# The curvature problem of the centroid and the quasi-centroid remedy

## 1. Model and conventions

A bond is described by its relative vector $\mathbf q$ in $d=2$ or $3$ dimensions, with length $r=|\mathbf q|$ and reduced mass $m$. There are $s=d-1$ directions transverse to the bond. The Hamiltonian is

$$H=\frac{\mathbf p^2}{2m}+V(r),\qquad V(r)=\tfrac12 m\omega^2(r-R)^2. \tag{1}$$

With $\beta=1/(k_BT)$, define

$$\lambda^2=\frac{\beta\hbar^2}{m},\qquad \sigma^2=\frac{1}{\beta m\omega^2},\qquad \varepsilon=\frac{\lambda^2}{R^2},\qquad u=\beta\hbar\omega. \tag{2}$$

Here $\lambda$ is a thermal quantum length and $\sigma$ is the classical thermal width of the bond. They are related by $\sigma^2=\lambda^2/u^2=\varepsilon R^2/u^2$.

**Premises.**

1. The nuclei are distinguishable and in canonical equilibrium.
2. The potential is (1): harmonic in $r$ and independent of direction, so no force opposes a spread in angle.
3. The bond is stiff and the ring polymer is small: $\sigma$ and the displacements of the beads from their centroid are small compared with $R$. We expand in $\varepsilon$ at fixed $u$, and "first order" refers to this expansion. Gaussians centred at $r=R$ are extended over the whole real line.
4. A collective coordinate of the ring moves classically, with mass $m$, on its potential of mean force. This defines centroid dynamics and quasi-centroid dynamics.

**Potential of mean force.** For a radial coordinate $X$ with probability density $\mathcal P(X)$, define $F(X)$ by

$$\mathcal P(X)\propto X^s\,e^{-\beta F(X)}. \tag{3}$$

The shell factor $X^s$ is split off so that $F=V$, up to a constant, for a classical particle. The mean and variance of $X$ are taken with the weight $e^{-\beta F(X)}dX$.

**Stretch frequency.** We assign to $X$ the frequency of the harmonic well that has the same thermal width:

$$\omega_X^2=\frac{1}{\beta m\,\mathrm{Var}\,X}. \tag{4}$$

For a harmonic $F$ this is the frequency of radial oscillation at zero angular momentum.

**Reference value.** For $d=3$ and zero angular momentum, the function $r\psi(r)$ obeys the one-dimensional Schrödinger equation with potential $V$. Under premise 3 its levels are spaced by $\hbar\omega$. This spacing contains no temperature, and $\omega_X$ is to be compared with $\omega$.

## 2. The ring polymer and its two radii

Write $Z=\mathrm{Tr}\,(e^{-\beta H/P})^P$. Since $V$ is continuous and bounded below, the Trotter product formula allows each factor to be split into a kinetic and a potential part as $P\to\infty$. The kinetic part has the free-particle kernel

$$\langle\mathbf q|e^{-\beta\mathbf p^2/(2mP)}|\mathbf q'\rangle=\left(\frac{P}{2\pi\lambda^2}\right)^{d/2}\exp\left(-\frac{P|\mathbf q-\mathbf q'|^2}{2\lambda^2}\right).$$

Inserting $P$ complete sets of position states gives

$$Z=\lim_{P\to\infty}\left(\frac{P}{2\pi\lambda^2}\right)^{dP/2}\int d\mathbf q_1\cdots d\mathbf q_P\;e^{-S},$$

$$S=\frac{P}{2\lambda^2}\sum_{j=1}^P|\mathbf q_j-\mathbf q_{j+1}|^2+\frac{\beta}{P}\sum_{j=1}^PV(r_j), \tag{5}$$

with $\mathbf q_{P+1}=\mathbf q_1$ and $r_j=|\mathbf q_j|$. The weight $e^{-S}$ is that of a classical ring of $P$ beads joined by springs.

Two measures of the bond length follow from one ring:

$$x=|\mathbf q_c|,\quad \mathbf q_c=\frac1P\sum_j\mathbf q_j;\qquad\qquad \bar r=\frac1P\sum_j r_j. \tag{6}$$

The **centroid** radius $x$ is the length of the averaged vector. The **quasi-centroid** radius $\bar r$ is the average of the lengths.

Let $\mathbf e=\mathbf q_c/x$, and let $\theta_j$ be the angle between $\mathbf q_j$ and $\mathbf e$. Projecting $\mathbf q_c$ on $\mathbf e$ gives

$$x=\frac1P\sum_jr_j\cos\theta_j\le\bar r.$$

A ring that spreads in angle therefore has its centroid inside the circle or sphere of radius $\bar r$.

## 3. Separating the weight

**Potential.** Put $r_j-R=(\bar r-R)+(r_j-\bar r)$ and square. The cross term sums to zero by the definition of $\bar r$, which leaves

$$\frac1P\sum_jV(r_j)=V(\bar r)+\frac{m\omega^2}{2P}\sum_j(r_j-\bar r)^2. \tag{7}$$

No expansion has been made in (7), and $R$ appears in its first term alone.

**Coordinates.** Resolve each bead along and across the centroid direction:

$$\mathbf q_j=(x+\zeta_j)\,\mathbf e+\mathbf y_j,\qquad \mathbf y_j\cdot\mathbf e=0,\qquad \sum_j\zeta_j=0,\qquad \sum_j\mathbf y_j=0.$$

Each $\mathbf y_j$ has $s$ components. The passage from the beads to the centroid and the displacements is linear, so its Jacobian is constant. Integration over the direction $\mathbf e$, on which $S$ does not depend, leaves a measure proportional to $x^s\,dx\,d\zeta\,d\mathbf y$.

The spring term does not contain $x$. By Pythagoras it splits into $S_0[\zeta]+S_0[\mathbf y]$, where

$$S_0[\mathbf y]=\frac{P}{2\lambda^2}\sum_j|\mathbf y_j-\mathbf y_{j+1}|^2$$

and $S_0[\zeta]$ has the same form.

**Curvature.** Through second order in the displacements (premise 3),

$$r_j=\sqrt{(x+\zeta_j)^2+|\mathbf y_j|^2}=x+\zeta_j+\frac{|\mathbf y_j|^2}{2x}.$$

The average over the beads removes $\zeta_j$:

$$\bar r=x+\frac{Y}{2x},\qquad Y=\frac1P\sum_j|\mathbf y_j|^2. \tag{8}$$

Thus $Y$, the mean-square transverse size of the ring, fixes the gap between the two radii.

Through second order the sum in (7) is $\sum_j\zeta_j^2$. The action becomes

$$S=\beta V\!\left(x+\frac{Y}{2x}\right)+S_0[\mathbf y]+\left(S_0[\zeta]+\frac{\beta m\omega^2}{2P}\sum_j\zeta_j^2\right). \tag{9}$$

The last bracket contains neither $x$ nor $\mathbf y$, so the integral over $\zeta$ is a constant factor. Comparison with (3) gives the centroid potential of mean force $F_c$:

$$e^{-\beta F_c(x)}\propto\left\langle\exp\left[-\beta V\!\left(x+\frac{Y}{2x}\right)\right]\right\rangle_0. \tag{10}$$

The brackets $\langle\cdots\rangle_0$ denote the average over a free transverse ring, with weight $e^{-S_0[\mathbf y]}$.

## 4. Size of the free transverse ring

Expand one Cartesian component of $\mathbf y_j$ in real Fourier modes:

$$y_j=\sum_{k=1}^{P-1}b_k\,C_{jk},\qquad \frac1P\sum_jC_{jk}C_{jl}=\delta_{kl}.$$

The mode $k=0$ is absent because the $y_j$ sum to zero. The $C_{jk}$ are cosines and sines of $2\pi jk/P$, and they satisfy

$$2C_{jk}-C_{j+1,k}-C_{j-1,k}=4\sin^2(\pi k/P)\,C_{jk}.$$

The spring action of this component is therefore diagonal:

$$S_0=\sum_{k=1}^{P-1}\frac{b_k^2}{2v_k},\qquad v_k=\frac{\lambda^2}{4P^2\sin^2(\pi k/P)}. \tag{11}$$

The $b_k$ are independent Gaussian variables, with $\langle b_k^2\rangle_0=v_k$ and $\mathrm{Var}_0\,b_k^2=2v_k^2$. By orthonormality, $Y$ is the sum of $b_k^2$ over all modes and all $s$ components. Means and variances of independent terms add:

$$\langle Y\rangle_0=s\sum_kv_k,\qquad \mathrm{Var}_0\,Y=2s\sum_kv_k^2.$$

Let $n=\min(k,P-k)$. As $P\to\infty$, $v_k\to\lambda^2/(2\pi n)^2$, and each $n\ge1$ occurs twice. The bound $\sin(\pi n/P)\ge2n/P$ gives $v_k\le\lambda^2/(16n^2)$, so the limit may be taken term by term. With $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$,

$$\langle Y\rangle_0=2s\sum_{n\ge1}\frac{\lambda^2}{(2\pi n)^2}=\frac{s\lambda^2}{12},\qquad \mathrm{Var}_0\,Y=4s\sum_{n\ge1}\frac{\lambda^4}{(2\pi n)^4}=\frac{s\lambda^4}{360}. \tag{12}$$

To leading order $\theta_j=|\mathbf y_j|/R$. The mean-square angle of a bead from the centroid direction is then $\theta_{\rm rms}^2=s\varepsilon/12$, which grows as $1/T$.

## 5. The centroid moves inward

In the weight (10), change variable from $x$ to $\bar r$ at fixed $Y$. Equation (8) is a quadratic in $x$. The root that describes a small ring tends to $\bar r$ as $Y\to0$:

$$x=\tfrac12\left(\bar r+\sqrt{\bar r^2-2Y}\right)=\bar r-\frac{Y}{2\bar r}+\cdots,\qquad \frac{dx}{d\bar r}=1+\frac{Y}{2\bar r^2}+\cdots. \tag{13}$$

Write $\bar r=R+\rho$. Apart from the Jacobian, the weight is $e^{-\rho^2/(2\sigma^2)}$ times the free distribution of $Y$. So $\rho$ and $Y$ are independent, with $\langle\rho\rangle=0$ and $\langle\rho^2\rangle=\sigma^2$.

By (2) and (12), $\rho/R$ is of order $\varepsilon^{1/2}$ and $Y/R^2$ is of order $\varepsilon$. Expanding (13) in both gives

$$x=R+\rho\left(1+\frac{Y}{2R^2}\right)-\frac{Y}{2R}+O(\varepsilon^2R). \tag{14}$$

The Jacobian is $1+Y/(2R^2)-\rho Y/R^3+O(\varepsilon^2)$. Its second term changes the moments of $Y$ by a fraction of order $\varepsilon$. Its third shifts the mean of $\rho$ by an amount of order $\varepsilon^2R$. The Jacobian thus enters the mean of $x$ at order $\varepsilon^2R$ and the variance at order $\varepsilon^3R^2$, both beyond the terms kept below.

Average (14). The term in $\rho$ vanishes, so $R_c\equiv\langle x\rangle=R-\langle Y\rangle_0/(2R)$. With (12),

$$\boxed{R_c=R\left(1-\frac{s\varepsilon}{24}\right)=R\left(1-\frac{s\beta\hbar^2}{24mR^2}\right)} \tag{15}$$

to first order, with $s=1$ in two dimensions and $s=2$ in three.

This equals $R(1-\theta_{\rm rms}^2/2)$, the mean projection of the beads on the centroid axis. The displacement $R-R_c$ grows as $1/T$ on cooling. It does not contain $\omega$, so a stiffer bond does not reduce it.

## 6. The centroid stretch softens

### From the width

The two fluctuating terms in (14) are uncorrelated, because $\rho$ has zero mean and is independent of $Y$. Their variances add:

$$\mathrm{Var}\,x=\sigma^2\left(1+\frac{\langle Y\rangle_0}{R^2}\right)+\frac{\mathrm{Var}_0\,Y}{4R^2}+O(\varepsilon^3R^2).$$

Insert (12) and use $\lambda^4/(R^2\sigma^2)=\varepsilon u^2$:

$$\mathrm{Var}\,x=\sigma^2(1+\kappa),\qquad \kappa=\kappa_1+\kappa_2,$$

$$\kappa_1=\frac{s\varepsilon}{12}=\frac{s\hbar^2}{12\,mR^2k_BT},\qquad \kappa_2=\frac{s\varepsilon u^2}{1440}=\frac{s\hbar^4\omega^2}{1440\,mR^2(k_BT)^3}. \tag{16}$$

Definition (4) then gives the centroid frequency

$$\boxed{\omega_c=\frac{\omega}{\sqrt{1+\kappa}}=\omega\left[1-\frac{s\varepsilon}{24}\left(1+\frac{u^2}{120}\right)+O(\varepsilon^2)\right].} \tag{17}$$

Both parts of $\kappa$ are positive, so the shift is to the red and grows on cooling. This shift, produced by the curvature of the surfaces of constant $r$, is the **curvature problem**.

A constant inward displacement would leave $\mathrm{Var}\,x$ and $\omega_c$ unchanged. The softening arises because the displacement $Y/(2\bar r)$ varies, in two ways:

- It shrinks as the bond lengthens, so $x$ moves farther than $\bar r$ does. This gives $\kappa_1\propto T^{-1}$.
- It fluctuates with the size $Y$ of the ring. This gives $\kappa_2\propto T^{-3}$, which exceeds $\kappa_1$ when $u^2>120$.

### From the mean force

The same coefficient follows from the shape of $F_c$. Since $V$ is quadratic,

$$V\!\left(x+\frac{Y}{2x}\right)=V(x)+\frac{V'(x)}{2x}\,Y+\frac{m\omega^2Y^2}{8x^2}.$$

After multiplication by $\beta$, at fixed $x/R$, the three terms are of order $\varepsilon^{-1}$, $1$ and $\varepsilon$. The first correction to $V$ comes from the second term, and we drop the third.

The second term is quadratic in the $b_k$. It changes the inverse variance of each transverse mode to

$$\frac1{v_k}+\frac{\beta V'(x)}{x}=\frac{4\pi^2n^2+a^2}{\lambda^2},\qquad a^2=u^2\left(1-\frac Rx\right).$$

For $x<R$ we have $a^2<0$, and the modes are weakened. A ring whose centroid is pushed inward opens in angle, which keeps its beads nearer to $r=R$ and lowers the cost of the compression.

The Gaussian integrals converge when $a^2>-4\pi^2$, that is, for $x>R/(1+4\pi^2/u^2)$. Each of the $2s$ modes with index $n$ then contributes a factor $[1+a^2/(2\pi n)^2]^{-1/2}$ to (10). Euler's product for the hyperbolic sine gives

$$F_c(x)=V(x)+\frac s\beta\ln\frac{\sinh(a/2)}{a/2}=V(x)+\frac s\beta\left(\frac{a^2}{24}-\frac{a^4}{2880}+\cdots\right), \tag{18}$$

up to a constant.

At $x=R$, $a^2$ vanishes, and its first two derivatives with respect to $x$ are $u^2/R$ and $-2u^2/R^2$. Terms from $a^6$ on contribute neither slope nor curvature there. With $u^2/\beta=m\omega^2\lambda^2$,

$$F_c'(R)=m\omega^2R\,\frac{s\varepsilon}{24},\qquad F_c''(R)=m\omega^2\left(1-\frac{s\varepsilon}{12}-\frac{s\varepsilon u^2}{1440}\right)=m\omega^2(1-\kappa). \tag{19}$$

To first order the minimum lies at $R-F_c'(R)/(m\omega^2)$, which is (15). Since $V'''=0$, taking the curvature at the minimum instead of at $R$ changes it at second order. Small oscillations of the centroid therefore have frequency $\omega\sqrt{1-\kappa}$, which agrees with (17) to first order.

## 7. The quasi-centroid remedy

Constrain $\bar r$ instead of $x$. In (9) the term $\beta V(\bar r)$ is now constant under the constraint and leaves the integral. It exerts no force on the transverse modes: the ring opens along the surface $r=\bar r$ at no cost in potential energy.

The measure $x^s\,dx$, transformed with (13), gives the density

$$\mathcal P(\bar r)\propto e^{-\beta V(\bar r)}\left\langle x^s\frac{dx}{d\bar r}\right\rangle_0=\bar r^{\,s}\,e^{-\beta V(\bar r)}\left[1+\frac{(1-s)\langle Y\rangle_0}{2\bar r^2}+\cdots\right]. \tag{20}$$

The correction in the bracket is proportional to $\lambda^2/\bar r^2$. The terms omitted from (9) give a correction of the same form, for three reasons:

- By (7), the factor $e^{-\beta V(\bar r)}$ separates before any expansion, and the remaining integral does not contain $R$.
- With displacements measured in units of $\lambda$, that integral is $\bar r^{\,s}$ times a function of $u$ and $\lambda/\bar r$, up to a constant factor.
- Odd powers of $\lambda/\bar r$ multiply odd powers of the Gaussian displacements, which average to zero.

By (3), the quasi-centroid potential of mean force is therefore

$$\beta F_q(\bar r)=\beta V(\bar r)+\gamma\,\frac{\lambda^2}{\bar r^2}+\cdots, \tag{21}$$

up to a constant, where $\gamma$ depends on $s$ and $u$ and not on $\varepsilon$. The term of order one in $\beta F_c$, the logarithm in (18), has no counterpart here.

At $\bar r=R$ the last term of (21) has slope $-2\gamma\varepsilon/R$ and curvature $6\gamma\varepsilon/R^2$. The first term has curvature $1/\sigma^2=u^2/(\varepsilon R^2)$. The minimum thus moves by $2\gamma\varepsilon^2R/u^2$, and the curvature changes by the fraction $6\gamma\varepsilon^2/u^2$. Both are of second order, so

$$\boxed{\langle\bar r\rangle=R\,[1+O(\varepsilon^2)],\qquad \omega_q=\omega\,[1+O(\varepsilon^2)].} \tag{22}$$

Under premises 1–4, constraining the bead-averaged radius removes the inward displacement in (15) and both temperature-dependent terms of the red shift in (17). Since $F_c$ and $F_q$ come from the same distribution (5), the first-order red shift is a consequence of the choice of collective coordinate.

## 8. Illustration: an N–H bond of gas-phase NH₃ at 200 K

Model one N–H bond by (1) with $d=3$, so $s=2$. The other two hydrogen atoms and the bending forces are left out, so that premise 2 holds.

The masses are 14 amu for N and 1 amu for H, which give a reduced mass of 0.933 amu. We assume a bond length $R$ of 1.0 Å and a harmonic wavenumber $\tilde\nu=\omega/(2\pi c)$ of 3400 cm⁻¹. The results below belong to this model.

The table uses the first-order expressions (15), (16) and (22), with $\omega_c=\omega/\sqrt{1+\kappa}$. A column for 400 K shows the effect of cooling.

| Quantity | 200 K | 400 K |
|---|---|---|
| $\varepsilon$ | 0.260 | 0.130 |
| $u$ | 24.5 | 12.2 |
| $\sigma$ (Å) | 0.0208 | 0.0295 |
| $\theta_{\rm rms}$ (rad) | 0.208 | 0.147 |
| Centroid radius $R_c$ (Å) | 0.978 | 0.989 |
| $\kappa_1$ | 0.0433 | 0.0217 |
| $\kappa_2$ | 0.216 | 0.0270 |
| Centroid wavenumber (cm⁻¹) | 3030 | 3320 |
| Centroid red shift (cm⁻¹) | 370 | 80 |
| Quasi-centroid radius (Å) | 1.0 | 1.0 |
| Quasi-centroid wavenumber (cm⁻¹) | 3400 | 3400 |

At 200 K the centroid lies 0.0217 Å inside the bond length. The fluctuation term $\kappa_2$ is 5.0 times the geometric term $\kappa_1$.

The width formula (17) gives a red shift of 370 cm⁻¹, and the curvature (19) gives 474 cm⁻¹. The difference between the two starts at $\tilde\nu\kappa^2/2$, an order that the first-order calculation does not fix. The quasi-centroid has no shift at first order: it stays at 1.0 Å and 3400 cm⁻¹ at both temperatures.

The stretch wavenumber of this model is plotted against temperature, with $R$ = 1.0 Å and $\tilde\nu$ = 3400 cm⁻¹ held fixed: the quasi-centroid value is constant to first order, while the centroid value falls on cooling. Below 447 K, where $u^2=120$, the fluctuation term $\kappa_2$ exceeds $\kappa_1$, and the red shift grows far beyond that from $\kappa_1$ alone. The width result $\tilde\nu/\sqrt{1+\kappa}$ and the curvature result $\tilde\nu\sqrt{1-\kappa}$ agree at high temperature and separate at low temperature, where terms beyond first order matter.

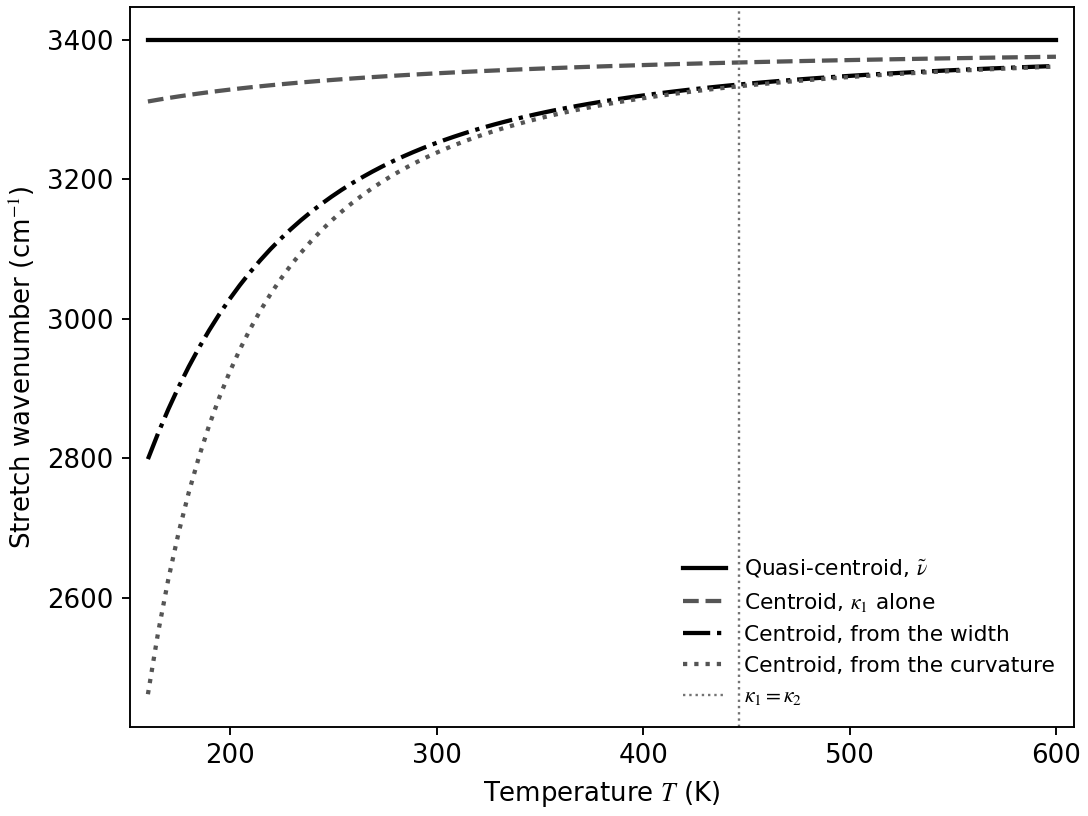

